## Germanium consumed by an Al–Ge eutectic bond: response to changed conditions

### The reference bond

An Al film of thickness $h_M = $ 1000 nm lies against a Ge film of thickness $h_G = $ 800 nm. The pair is held just above the eutectic temperature, assumed to be 420 °C, until equilibrium is reached. How much Ge goes into the liquid, and how does that amount respond when one condition is changed?

The model rests on these premises:

- The films are dense and flat, cover the same area $A$, and lose no liquid from that area.
- The solids are pure: solid Al holds no Ge and solid Ge holds no Al.
- The liquid has a uniform Ge atomic fraction $x$. The Al-side and Ge-side liquidus lines meet at the eutectic point, so in the limit of a temperature just above it, $x$ has the eutectic value whichever solid is left over. This value is assumed to be $x = $ 0.28.
- The atomic volumes in the solids are assumed to be $V_M = $ 16.6 Å$^3$ for Al and $V_S = $ 22.6 Å$^3$ for Ge. Thicknesses and atomic volumes refer to the same temperature.

If all the Al melts, the liquid contains $N_M = A h_M/V_M$ Al atoms. Its composition requires

$$\frac{N_S}{N_S+N_M}=x \quad\Rightarrow\quad N_S=\frac{x}{1-x}\,N_M .$$

These $N_S$ Ge atoms occupied a solid layer of thickness $h_S = N_S V_S/A$. Hence

$$h_S = k\,h_M,\qquad k=\frac{x}{1-x}\,\frac{V_S}{V_M}.$$

The volume of the liquid does not enter, because atoms are counted and both thicknesses belong to solids. The model gives $k = $ 0.529 and $h_S = $ 529 nm. The Ge film is thicker than this, so the Al is fully converted and 271 nm of Ge remains.

### Question

Starting each time from the reference bond, predict the sign and size of the change in consumed Ge when

1. the Al film is thickened to 1200 nm;
2. the bonding temperature is raised by 20 K;
3. the Al film keeps its thickness but contains 5 % voids by volume;
4. the Al film keeps its thickness but is deposited with 5 at.% Ge in it;
5. the Ge film is thinned to 400 nm.

### Prediction by reasoning

**1. Thicker Al: more Ge.** Each Al atom needs the same number of Ge partners, $x/(1-x)$. Consumption therefore grows in proportion to $h_M$, as long as the Ge film can supply it.

**2. Higher temperature: more Ge.** The leftover solid is Ge, so the liquid composition follows the Ge-side liquidus. In the model this line moves to larger $x$ on heating. The number of Al atoms is fixed, so the Ge fraction can rise only if more Ge dissolves and the total amount of liquid grows. The relative response of $h_S$ is therefore stronger than that of $x$.

**3. Voids in the Al: less Ge.** Voids take up thickness but contribute no Al atoms. They act as a larger volume per Al atom, and $V_M$ stands in the denominator of $k$.

**4. Ge already in the Al: less Ge from the Ge film.** Two effects have the same sign. The built-in Ge supplies part of the demand, and it displaces Al that would have created demand.

**5. Thinner Ge: no change at first, then less.** While the Ge film exceeds the demand $k h_M$, thinning it removes only surplus. Below that thickness all the Ge is consumed and solid Al is left over.

### Calculation

**1. Thicker Al.** Proportionality gives

$$h_S' = h_S\,\frac{h_M'}{h_M} = \text{635 nm}.$$

This is still less than the available Ge. The supply would be exhausted at an Al thickness $h_G/k = $ 1510 nm.

**2. Higher temperature.** Let the Ge-side liquidus be $x(T)=x+s\,\Delta T$, with an assumed slope $s = $ 0.0015 K$^{-1}$. The shift is $\delta=s\,\Delta T = $ 0.0300. For a small change,

$$\frac{d\ln h_S}{d\ln x}=\frac{1}{1-x},$$

which exceeds 1 and confirms the amplification. For the finite shift, subtracting the two values of $x/(1-x)$ gives

$$\frac{h_S'-h_S}{h_S}=\frac{x+\delta}{1-x-\delta}\,\frac{1-x}{x}-1=\frac{\delta}{x(1-x-\delta)} .$$

The consumed thickness rises by 15.5 % to 612 nm, while $x$ itself rises by 10.7 %. The Ge film still covers the demand, so the use of the Ge-side liquidus is consistent.

**3. Voids in the Al.** With void fraction $p$, the number of Al atoms is $(1-p)A h_M/V_M$. Thus

$$h_S'=(1-p)\,h_S = \text{503 nm}.$$

The relative reduction equals the void fraction.

**4. Ge already in the Al.** Let $y$ be the Ge atomic fraction of the deposited film, with $y<x$. Assume that its atoms keep the volumes $V_M$ and $V_S$, so that the mean atomic volume is $\bar V=(1-y)V_M+yV_S$. The film contains $N=A h_M/\bar V$ atoms. If $n$ atoms come from the Ge film,

$$\frac{yN+n}{N+n}=x\quad\Rightarrow\quad n=\frac{x-y}{1-x}\,N,$$

and therefore

$$h_S'=h_M\,\frac{x-y}{1-x}\,\frac{V_S}{\bar V} = \text{427 nm}.$$

The two effects can be separated. The built-in Ge is equivalent to a solid layer of thickness $g=h_M\,yV_S/\bar V = $ 66.9 nm. It supplies $g$ directly. It also displaces an Al thickness $g$, which would have demanded $kg$ of Ge. The saving is

$$h_S-h_S'=(1+k)\,g = \text{102 nm},$$

which is more than the Ge that was added to the film.

**5. Thinner Ge.** The two regimes combine into

$$h_{\text{consumed}}=\min(h_G,\;k h_M).$$

The new Ge thickness lies below $k h_M$, so all 400 nm are consumed. This Ge can liquefy an Al thickness $h_G'/k$, and the solid Al left over is

$$h_M-\frac{h_G'}{k} = \text{245 nm}.$$

The Ge thickness was reduced by 50 %, but the consumption falls by only 24.5 %, because the first part of the thinning removed surplus.

The consumed Ge thickness $h_{\text{consumed}}$ is plotted against the Ge film thickness $h_G$ for Al films of 1000 nm and 1200 nm, with the liquid composition held at $x = $ 0.28 and the atomic volumes unchanged. Each curve rises in proportion to $h_G$ while all the Ge is consumed, then stays flat at $k h_M$, from 529 nm for the reference Al film and from 635 nm for the thicker one. At the thinned Ge film the two curves coincide, so thicker Al would consume no more Ge there.

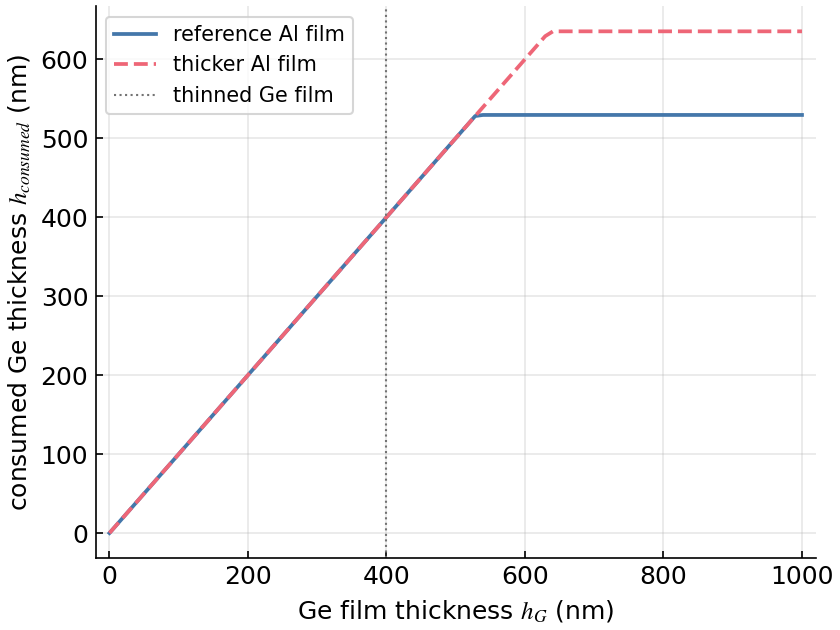

### Summary of the responses

| Change from the reference bond | Sign | Ge consumed (nm) | Relative change (%) |
|---|---|---|---|
| None | 0 | 529 | 0 |
| Thicker Al | + | 635 | 20 |
| Higher temperature | + | 612 | 15.5 |
| Voids in the Al | − | 503 | −5 |
| Ge already in the Al | − | 427 | −19.3 |
| Ge film thinner than the demand | − | 400 | −24.5 |

These values belong to the model with its assumed composition, liquidus slope and atomic volumes. The signs follow from the atom balance, given that the reference bond has surplus Ge ($h_G > k h_M$), together with a positive liquidus slope in the second case and a Ge film thinned below $k h_M$ in the last.